# Choosing an expansion for the Hall factor

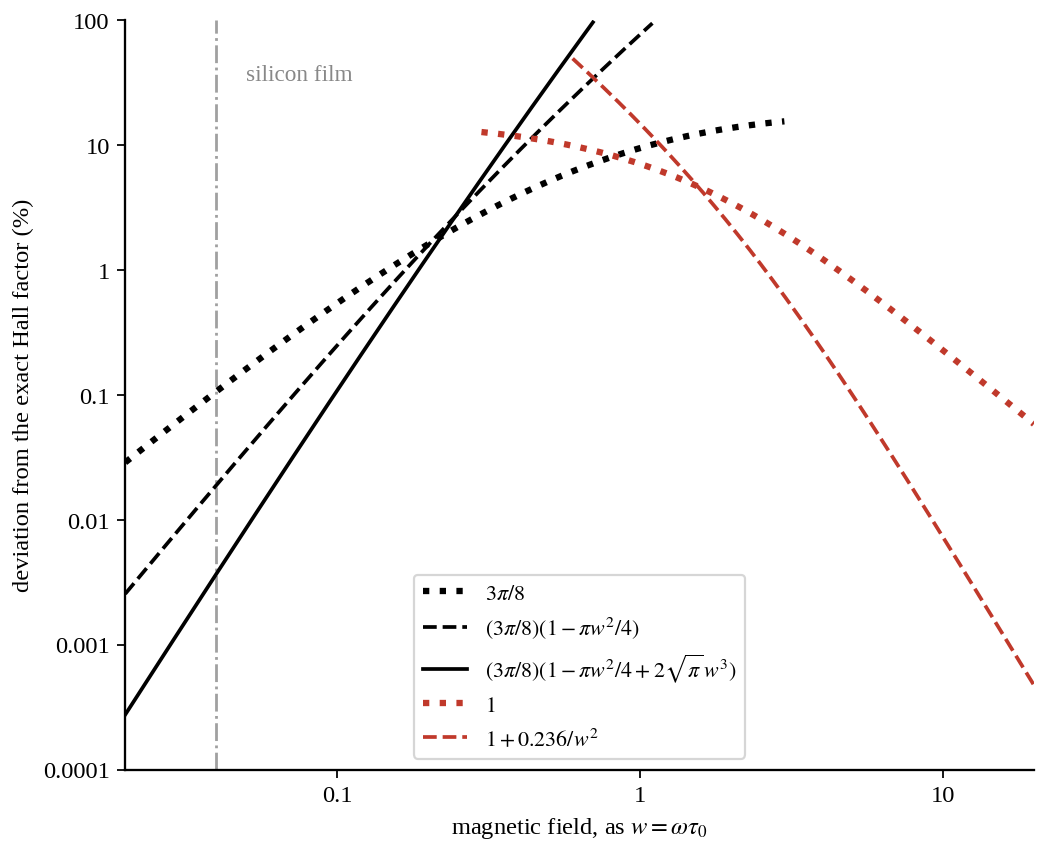

The model is classical: one spherical band, acoustic-phonon scattering, no Landau quantization. Here $\omega$ is the cyclotron frequency and $\tau_0$ the relaxation time at energy $k_BT$.

**1. Which is the shortest black formula that keeps the truncation error below 0.05% at the silicon line?**

The dashed one; the dotted curve passes above that level. This concerns truncation only: silicon's valleys and impurities change the factor far more.

**2. What does the slope of the black dashed curve at small $w$ reveal?**

From $w=0.02$ to $0.2$ the error climbs nearly three decades, so the first omitted term is close to cubic. An analytic series, even in field, would next give $w^4$. The $|w|^3$ term comes from electrons slow enough to have $\omega\tau\gtrsim1$ in any nonzero field.

**3. Why do the black solid and dotted curves cross where they do?**

There the two corrections cancel: $\pi w^2/4=2\sqrt\pi\,w^3$, so $w=\sqrt\pi/8\approx0.22$. Beyond this point, the full cubic formula is worse than the constant.

**4. If you may switch freely among all five formulas, where is the error largest?**

Follow the lowest curve at each $w$. It peaks where the two dotted curves cross; the height there is the best guarantee for all fields drawn. To beat it, evaluate the integrals numerically around $w\approx0.8$.